\section*{Bias-dependent swing of a double-gate silicon tunnel transistor}

\subsection*{Problem}

An n-channel tunnel field-effect transistor has a heavily doped p-type source and an undoped silicon body of thickness $t_s=5\,\mathrm{nm}$ between two gates at the same voltage $V_G$. Above onset its drain current obeys
\begin{equation}
I=a\,V_w\,F\,e^{-b/F}. \label{current}
\end{equation}
Here $qV_w>0$ is the energy by which the valence-band edge of the source lies above the conduction-band edge of the channel, and $F>0$ is the magnitude of the electric field at the source edge of the body.

\begin{enumerate}
\item[(a)] Find the swing $S=dV_G/d(\log_{10}I)$.
\item[(b)] Find the condition for $S$ to lie below the thermal swing.
\item[(c)] Find $V_w$ and $F$ as functions of $V_G$ for the double-gate body.
\item[(d)] Find $S$ as a function of $V_w$ and show that it rises with $V_w$.
\item[(e)] Show that one threshold window separates sub-thermal from super-thermal swing, and bound it.
\item[(f)] Find the mean swing between two bias points.
\item[(g)] Evaluate the results for the silicon body at $300\,\mathrm{K}$.
\end{enumerate}

\subsection*{Premises and conventions}

\begin{enumerate}
\item The coefficients $a>0$ and $b>0$ do not depend on $V_G$. The source and drain voltages are fixed, and the drain voltage is high enough that the two band edges named above set the window.
\item The body and the gate insulators carry no charge. The potential $\phi(x)$ depends on the distance $x$ from the source and is taken as uniform across the body thickness. The field in each insulator is normal to the gate and uniform across the insulator.
\item The source is an equipotential with $\phi=0$ up to $x=0$. The channel is treated as extending to $x\to\infty$, where $\phi$ stays bounded.
\item Source and body have the same band gap $E_g$, and a potential $\phi$ shifts both band edges by $-q\phi$, with $q>0$ the elementary charge.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) General swing.} The logarithm of equation (\ref{current}), with each factor divided by its unit, is a sum:
\begin{equation}
\ln I=\ln a+\ln V_w+\ln F-\frac{b}{F}.
\end{equation}
The first term is constant. The chain rule applied to the others gives
\begin{equation}
\frac{d\ln I}{dV_G}=\frac{1}{V_w}\frac{dV_w}{dV_G}
+\left(\frac1F+\frac{b}{F^2}\right)\frac{dF}{dV_G}.
\end{equation}
Since $\log_{10}I=\ln I/\ln 10$, the swing is $\ln 10$ divided by this derivative:
\begin{equation}
S=\frac{\ln 10}{\displaystyle \frac{1}{V_w}\frac{dV_w}{dV_G}+\frac{F+b}{F^2}\frac{dF}{dV_G}}. \label{general}
\end{equation}
The first term of the denominator is the window term and the second is the field term. The coefficient $a$ has dropped out.

\paragraph{(b) Comparison with the thermal swing.} A current proportional to $e^{qV_G/kT}$ has $d\ln I/dV_G=q/kT$, which defines the thermal swing
\begin{equation}
S_{th}=\ln 10\,\frac{kT}{q}.
\end{equation}
Write $\eta=dV_w/dV_G$, with $0<\eta\le1$, and let $f\ge0$ denote the field term. Then $S<S_{th}$ is equivalent to
\begin{equation}
\frac{\eta}{V_w}+f>\frac{q}{kT}. \label{condition}
\end{equation}
Three cases follow at a given bias.
\begin{itemize}
\item If $f=0$, then $S=\ln 10\,V_w/\eta$, and the condition is $V_w<\eta kT/q$. Because $\eta\le1$, this requires $V_w<kT/q$.
\item If $0<f<q/kT$, the condition is $V_w<\eta/(q/kT-f)$, which allows a wider window than the first case.
\item If $f\ge q/kT$, the condition holds for every $V_w>0$.
\end{itemize}

\paragraph{(c) Electrostatics of the body.} Let $\varepsilon_s$ and $\varepsilon_{ox}$ be the permittivities of body and insulator, and $t_{ox}$ the thickness of each insulator. Let $\phi_G=V_G-V_0$ be the body potential at which the insulator field vanishes, where the constant $V_0$ contains the work-function difference.

Apply Gauss's law to a slice of the body of length $dx$ and unit width. The lateral displacement is $-\varepsilon_s\,d\phi/dx$, so the net lateral outflow is $-\varepsilon_s t_s(d^2\phi/dx^2)\,dx$. The outflow through the two gate faces is $2\varepsilon_{ox}(\phi-\phi_G)\,dx/t_{ox}$. The slice holds no charge, so the sum is zero:
\begin{equation}
\frac{d^2\phi}{dx^2}=\frac{\phi-\phi_G}{\lambda^2},\qquad
\lambda=\sqrt{\frac{\varepsilon_s t_s t_{ox}}{2\varepsilon_{ox}}}. \label{lambda}
\end{equation}
The general solution is $\phi_G$ plus a combination of $e^{x/\lambda}$ and $e^{-x/\lambda}$. Boundedness removes the growing exponential, and $\phi(0)=0$ fixes the other coefficient:
\begin{equation}
\phi(x)=\phi_G\left(1-e^{-x/\lambda}\right).
\end{equation}
For $\phi_G>0$ the field magnitude at $x=0$ is therefore
\begin{equation}
F=\left.\frac{d\phi}{dx}\right|_{x=0}=\frac{\phi_G}{\lambda}.
\end{equation}

Far from the source the conduction-band edge lies $q\phi_G$ below that of the source. The valence-band edge of the source lies $E_g$ below the conduction-band edge of the source. The window is the difference of these two distances:
\begin{equation}
qV_w=q\phi_G-E_g.
\end{equation}
With $U_g=E_g/q$ this gives
\begin{equation}
V_w=V_G-V_0-U_g,\qquad F=\frac{U_g+V_w}{\lambda}. \label{bias}
\end{equation}
Hence $dV_w/dV_G=1$ and $dF/dV_G=1/\lambda$. The window opens at $V_G=V_0+U_g$, and $V_w$ is the gate overdrive beyond this onset.

\paragraph{(d) Swing of the device.} Insert equation (\ref{bias}) in the field term and define the voltage $B=b\lambda$:
\begin{equation}
f(V_w)=\frac{1}{\lambda F}+\frac{b}{\lambda F^2}
=\frac{1}{U_g+V_w}+\frac{B}{(U_g+V_w)^2}. \label{field}
\end{equation}
Equation (\ref{general}) becomes
\begin{equation}
S(V_w)=\frac{\ln 10}{D(V_w)},\qquad D(V_w)=\frac1{V_w}+f(V_w). \label{device}
\end{equation}
The derivative of the denominator is
\begin{equation}
\frac{dD}{dV_w}=-\frac1{V_w^2}-\frac1{(U_g+V_w)^2}-\frac{2B}{(U_g+V_w)^3}<0.
\end{equation}
So $S$ rises strictly with gate overdrive. Since $f$ stays finite as $V_w\to0^+$, the product $V_wD$ tends to 1 and $S/V_w$ tends to $\ln10$. At finite $V_w$ the positive field term makes $S<\ln10\,V_w$.

\paragraph{(e) Threshold window.} The function $D$ is continuous and falls strictly from infinity at $V_w\to0^+$ to zero at $V_w\to\infty$. It therefore takes the value $q/kT$ at one window $V^*$:
\begin{equation}
\frac1{V^*}+\frac1{U_g+V^*}+\frac{B}{(U_g+V^*)^2}=\frac{q}{kT}. \label{threshold}
\end{equation}
The swing is below $S_{th}$ for $V_w<V^*$ and above it for $V_w>V^*$.

For a lower bound, equation (\ref{threshold}) gives $1/V^*=q/kT-f(V^*)<q/kT$, hence $V^*>kT/q$. For an upper bound, $f$ decreases with $V_w$, so $f(V^*)<f(0)=1/U_g+B/U_g^2$. If $f(0)<q/kT$, then
\begin{equation}
\frac{kT}{q}<V^*<\frac{1}{q/kT-f(0)}. \label{bounds}
\end{equation}

\paragraph{(f) Mean swing.} Let the overdrive rise from $V_1$ to $V_2$. Inserting equation (\ref{bias}) in equation (\ref{current}) and taking the ratio of the two currents gives the number of decades gained:
\begin{equation}
N=\log_{10}\frac{V_2(U_g+V_2)}{V_1(U_g+V_1)}
+\frac{B}{\ln10}\left(\frac1{U_g+V_1}-\frac1{U_g+V_2}\right). \label{decades}
\end{equation}
The mean swing is the voltage interval per decade:
\begin{equation}
\bar S=\frac{V_2-V_1}{N}.
\end{equation}
Because $N=\int_{V_1}^{V_2}dV_w/S$, the mean swing $\bar S$ is the harmonic mean of $S$ over the voltage interval.

\paragraph{(g) Numerical illustration.} The body is assigned the bulk silicon gap $E_g=1.12\,\mathrm{eV}$ (compiled value, Wing 2021) and the relative permittivity $11.7$ (compiled value, Ioffe Institute). The model further uses an assumed insulator thickness $t_{ox}=1\,\mathrm{nm}$, an assumed insulator relative permittivity $4$ and an assumed tunnelling coefficient $b=2\,\mathrm{V/nm}$. The results below belong to this model device.

Equation (\ref{lambda}) gives
\begin{equation}
\lambda=2.70\,\mathrm{nm},\qquad B=b\lambda=5.41\,\mathrm{V}.
\end{equation}
At $T=300\,\mathrm{K}$ the thermal quantities are
\begin{equation}
\frac{kT}{q}=25.9\,\mathrm{mV},\qquad
S_{th}=59.5\,\mathrm{mV/decade}.
\end{equation}

Take the window $V_w=28\,\mathrm{mV}$. The field is $F=0.425\,\mathrm{V/nm}$, and the two terms of the denominator are
\begin{equation}
\frac1{V_w}=35.7\,\mathrm{V^{-1}},\qquad
f=4.97\,\mathrm{V^{-1}}.
\end{equation}
Their sum exceeds $q/kT=38.7\,\mathrm{V^{-1}}$, whereas the window term alone does not. Equation (\ref{device}) gives
\begin{equation}
S=56.6\,\mathrm{mV/decade}.
\end{equation}
The field term thus brings the swing below $S_{th}$ at a window wider than $kT/q$. The same calculation at a narrower and a wider window completes the table.

\begin{center}
\begin{tabular}{cccc}
$V_w$ (mV) & $F$ (V/nm) & $\ln10\,V_w$ (mV/decade) & $S$ (mV/decade)\\
\hline
10 & 0.418 & 23.0 & 21.9\\
28 & 0.425 & 64.5 & 56.6\\
100 & 0.451 & 230 & 159
\end{tabular}
\end{center}

The root of equation (\ref{threshold}) is
\begin{equation}
V^*=29.7\,\mathrm{mV},
\end{equation}
which lies between the bounds $25.9\,\mathrm{mV}$ and $29.9\,\mathrm{mV}$ of equation (\ref{bounds}).

The plot below shows the swing $S$ of equation (\ref{device}) and the window-only result $\ln10\,V_w$ against $V_w$, with $T=300\,\mathrm{K}$, $t_s=5\,\mathrm{nm}$, $t_{ox}=1\,\mathrm{nm}$ and $b=2\,\mathrm{V/nm}$ held fixed. The full swing reaches $S_{th}$ at $V^*$, whereas the window term alone reaches it already at $kT/q=25.9\,\mathrm{mV}$. The field term lowers the swing at every window shown, and the gap between the curves widens as $V_w$ grows.

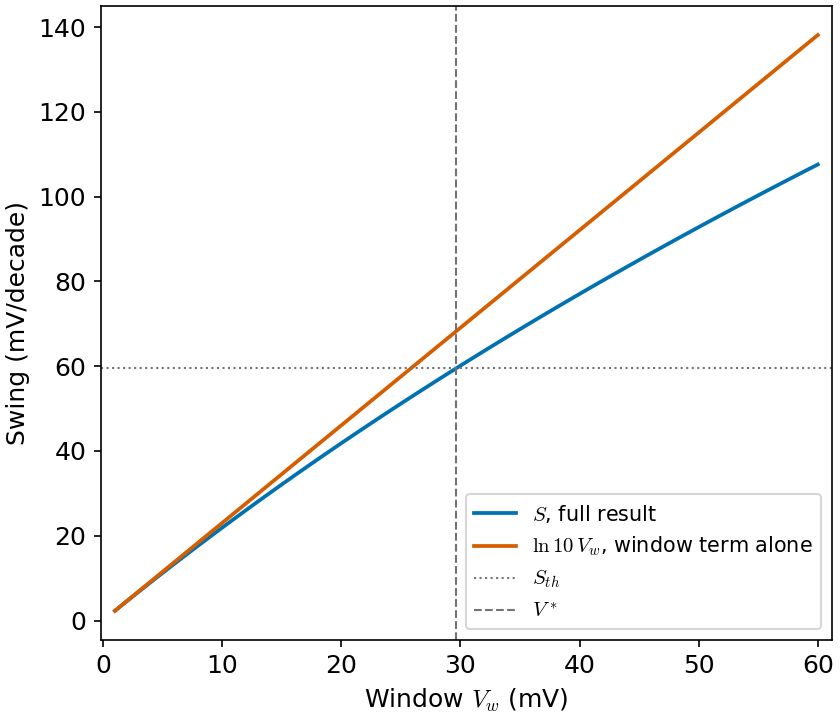

Between $V_1=10\,\mathrm{mV}$ and $V_2=100\,\mathrm{mV}$ the current gains $N=1.19$ decades, so that
\begin{equation}
\bar S=75.8\,\mathrm{mV/decade}.
\end{equation}
This mean exceeds $S_{th}$ although the swing at $V_1$ lies below it. In this model device the sub-thermal swing is confined to the first $29.7\,\mathrm{mV}$ of gate overdrive beyond onset.